Lecturer: We compare two ways of destroying SF₆ in a stream of air. In a corona, electrons break the molecules while the gas stays cold. In an arc, the gas is heated until the molecules decompose. We shall find the destruction efficiency at which the two cost the same energy.

Student: Energy per what? And what counts as destroyed?

Lecturer: The cost q is the electrical energy per mole of the whole gas, air included. Let x be the mole fraction of SF₆, with x₀ at the inlet and x₁ at the outlet. The destruction efficiency is η = 1 − x₁/x₀, and its logarithmic measure is

L = ln(x₀/x₁) = ln[1/(1 − η)].  (1)

Four premises hold for both devices. First, the flow is a steady plug flow at constant pressure, with one composition in each cross-section. Second, destruction is irreversible, and the products do not attack the remaining SF₆. Third, all the electrical energy enters the gas and none is recovered. Fourth, the mixture is dilute: we take the limit x₀ → 0, in which the molar flow, the heat capacity and the electron energy distribution are those of air.

Student: The electron density in a corona may vary in space and time. How can you get a cost without knowing it?

Lecturer: It cancels, given these premises for the corona. The gas gives its heat to the walls and stays at the inlet temperature T₀, with number density N. Wherever there are electrons, the field strength F has one value. The reduced field F/N then fixes the electron drift velocity v and the rate coefficient k_d for destructive collisions. Such collisions are the sole loss of SF₆, and the electron current carries all the power.

Follow a slice of gas, and let nₑ(t) be the electron density averaged over it. Per unit volume and time, k_d nₑ xN molecules are destroyed. Dividing by N gives

dx/dt = −k_d nₑ x.  (2)

With e the elementary charge, the current density is e nₑ v and the power per volume is e nₑ vF. A mole of gas occupies the volume N_A/N, where N_A is the Avogadro constant, so the energy received per mole grows as

dq/dt = N_A e nₑ v (F/N).  (3)

Divide (2) by (3), and nₑ drops out, whatever its time dependence:

dx/dq = −x/w,  with  w = N_A e v (F/N)/k_d.  (4)

Separate the variables and integrate w dx/x from x₁ to x₀. The cost of electron impact is

qₑ = w ln(x₀/x₁) = w ln[1/(1 − η)] = wL.  (5)

Thus w is the energy per mole of gas that raises L by one.

Student: I would have expected a fixed energy for each molecule broken, and so a cost proportional to η.

Lecturer: The power in (3) is set by the air and does not fall as the SF₆ disappears, while the destruction rate in (2) does. By (4), the energy per mole of SF₆ destroyed is −dq/dx = w/x at each stage. Every halving of x therefore costs the same amount, w ln 2, and qₑ grows without bound as η approaches 1.

Student: The arc has to heat all that air too.

Lecturer: It does, and that is its cost. Our model arc heats the whole stream at once from T₀ to a uniform temperature T*. The gas stays there for a time τ without heat loss and is then quenched at once. For steady flow with no shaft work and no change of kinetic or potential energy, the first law equates the energy supplied to the enthalpy rise. The heat of reaction per mole of gas is proportional to x₀ and vanishes in the dilute limit. With a molar heat capacity cₚ taken as constant, the thermal cost is

qₜ = h(T*) = cₚ(T* − T₀).  (6)

I shall write h for this enthalpy rise.

Student: There is no chemistry in (6). What fixes T*?

Lecturer: We assume first-order decomposition, dx/dt = −k(T)x, with the Arrhenius coefficient k(T) = A exp(−θ/T). Here A is a constant and θ = Eₐ/R, the activation energy divided by the gas constant. Integration over the holding time gives L = Aτ exp(−θ/T). Taking logarithms and solving for the temperature, we get, for L < Aτ,

T(L) = θ/ln(Aτ/L).  (7)

Choose a design efficiency η*, with L* given by (1), and set T* = T(L*), which we require to exceed T₀. Held at that setting, the arc meets any requirement η ≤ η* at the single cost h.

Now compare (5) with (6). Electron impact is cheaper when wL < h, that is, when ln(1 − η) > −h/w. The exponential is an increasing function, so this is equivalent to 1 − η > exp(−h/w), or

η < η_c = 1 − exp(−h/w).  (8)

If η_c < η*, the corona is cheaper below η_c and the arc is cheaper from there up to η*. If η_c ≥ η*, the corona is cheaper for every requirement below η*.

Student: The concentration is missing from (8). Surely a leaner gas is more expensive to clean.

Lecturer: Per mole of SF₆ it is. The amount that must be destroyed in a mole of gas is x₀η, so the costs on that basis are wL/(x₀η) and h/(x₀η). Both grow as 1/x₀, and that factor cancels in the comparison. Neither w in (4) nor T* in (7) contains x₀, because both rate laws are of first order in x. Hence η_c is independent of concentration.

Student: But you put that in by hand. The SF₆ could alter the electron energies, and its decomposition could absorb heat.

Lecturer: Then let the coefficient in (4) be a function w(x), continuous at x = 0 with w(0) = w > 0. Let the arc's cost likewise tend to h as x₀ → 0. Substituting x = x₀ exp(−s) in the integral of w(x) dx/x gives

qₑ = ∫₀ᴸ w(x₀ exp(−s)) ds.  (9)

Suppose that w(x) lies between (1 − δ)w and (1 + δ)w for all x up to x₀, with δ < 1, and that the arc's cost lies between (1 − δ)h and (1 + δ)h. By (9), qₑ lies between (1 − δ)wL and (1 + δ)wL. The two costs can be equal only where these intervals overlap, so the crossover value L_c obeys

(h/w)(1 − δ)/(1 + δ) ≤ L_c ≤ (h/w)(1 + δ)/(1 − δ).  (10)

By continuity, δ can be taken to zero as x₀ → 0. Both bounds then tend to h/w, and we recover (8). This also says what dilute means here: x₀ is small enough that δ ≪ 1.

Student: I still think you have been unfair to the arc. If I need less than η*, I can run it cooler.

Lecturer: Then T follows (7), and the saving made by choosing the corona is

g(L) = cₚ[T(L) − T₀] − wL.  (11)

This applies from L₀ = Aτ exp(−θ/T₀), where no heating is needed, up to L*. Put u = ln(Aτ/L) = θ/T. Since du/dL = −1/L, two differentiations give

dT/dL = θ/(u²L),  d²T/dL² = θ(2 − u)/(u³L²).  (12)

Provided T* < θ/2, we have u > 2 throughout, and g is concave. At the lower end g(L₀) = −wL₀ is negative, because we credited the corona with no thermal decomposition. At the upper end g(L*) = h − wL* is negative if η_c < η*. A concave function that is negative at both ends is positive on one interval at most. If that interval exists, its upper limit L′ is the crossover, and g(L′) = 0 gives

η′ = 1 − exp[−h(T′)/w],  with  T′ = T(L′).  (13)

This has the form of (8), but it is now an implicit equation. Since T′ < T*, the enthalpy rise is smaller and η′ < η_c.

Student: Or I could keep T*, heat part of the stream, and send the rest around the arc.

Lecturer: That drops the premise that the whole stream is heated, and it changes the result. If a fraction f passes through the arc, the remixed gas has η = fη* and the cost is

q_b = fh = hη/η*.  (14)

The corona is now cheaper when wL < hη/η*, or

L/η < b,  with  b = h/(wη*).  (15)

The series of the logarithm gives L/η = 1 + η/2 + η²/3 + …, which increases from 1 without bound as η goes from 0 to 1. For b > 1 the corona is therefore cheaper below the single root of L/η = b, within the range η ≤ η*. For b ≤ 1 the arc with a bypass is cheaper at every efficiency in that range. So (8) is the crossover for treating the whole stream at a fixed T*.

Student: Then show me where it falls for SF₆ in air.

Lecturer: Take an inlet temperature of 300 K and a design efficiency η* = 0.99. All the properties that follow are assumed round parameters, so the results belong to this model of the mixture.

For the corona, assume F/N = 10⁻¹⁹ V·m², v = 10⁵ m/s and k_d = 10⁻¹⁵ m³/s. Equation (4) gives w = 965 kJ/mol.

For the arc, assume A = 10¹³ s⁻¹, Eₐ = 400 kJ/mol, τ = 0.01 s and cₚ = 35 J/(mol·K). Equation (7) gives T* = 2021 K, which is below θ/2 = 2.41 × 10⁴ K, and (6) gives h = 60.2 kJ/mol. Then h/w = 0.0624, and the crossover (8) is

η_c = 0.0605.

At a requirement of η = 0.02, below the crossover, the corona needs 19.5 kJ/mol and is cheaper than the arc. At η* it needs 4.44 MJ/mol, which is 74 times the arc's cost.

Student: And with my two changes to the arc?

Lecturer: With the temperature adjusted, g turns positive between L₀ = 2.3 × 10⁻⁵⁹ and twice that value. It stays positive up to the crossover (13), at T′ = 1699 K and η′ = 0.0495. With the bypass, b = 0.0631 is less than 1, so the corona is cheaper nowhere. With the whole stream heated to T*, the corona is the cheaper device for efficiencies below 0.0605, and in the dilute limit that figure is the same for every inlet concentration of SF₆.

The plot below shows the four costs against the required efficiency on logarithmic axes, for T₀ = 300 K, η* = 0.99 and the parameters assumed above. The rising corona curve crosses that of the arc with adjusted temperature at η′ = 0.0495 and the level line of the arc at fixed T* at η_c = 0.0605. The arc with a bypass lies below the corona throughout, and the three arc curves meet at η*, where each costs h = 60.2 kJ/mol.

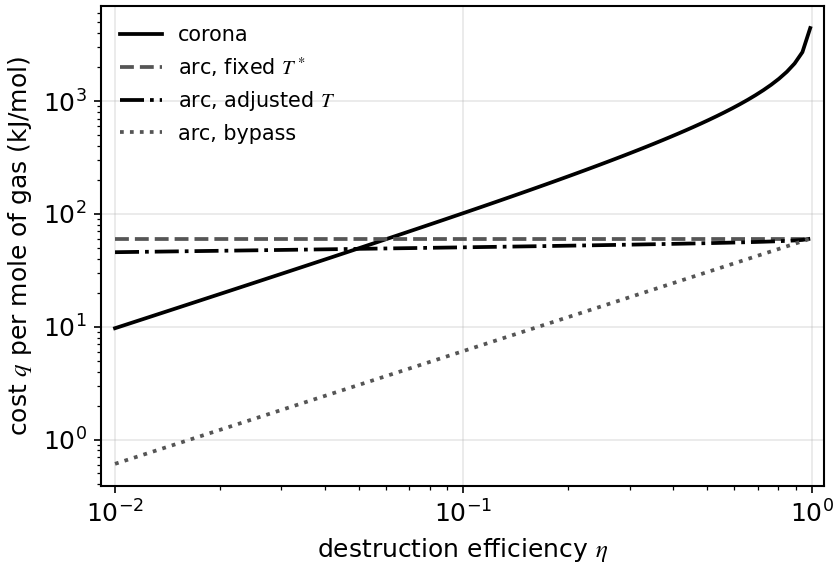

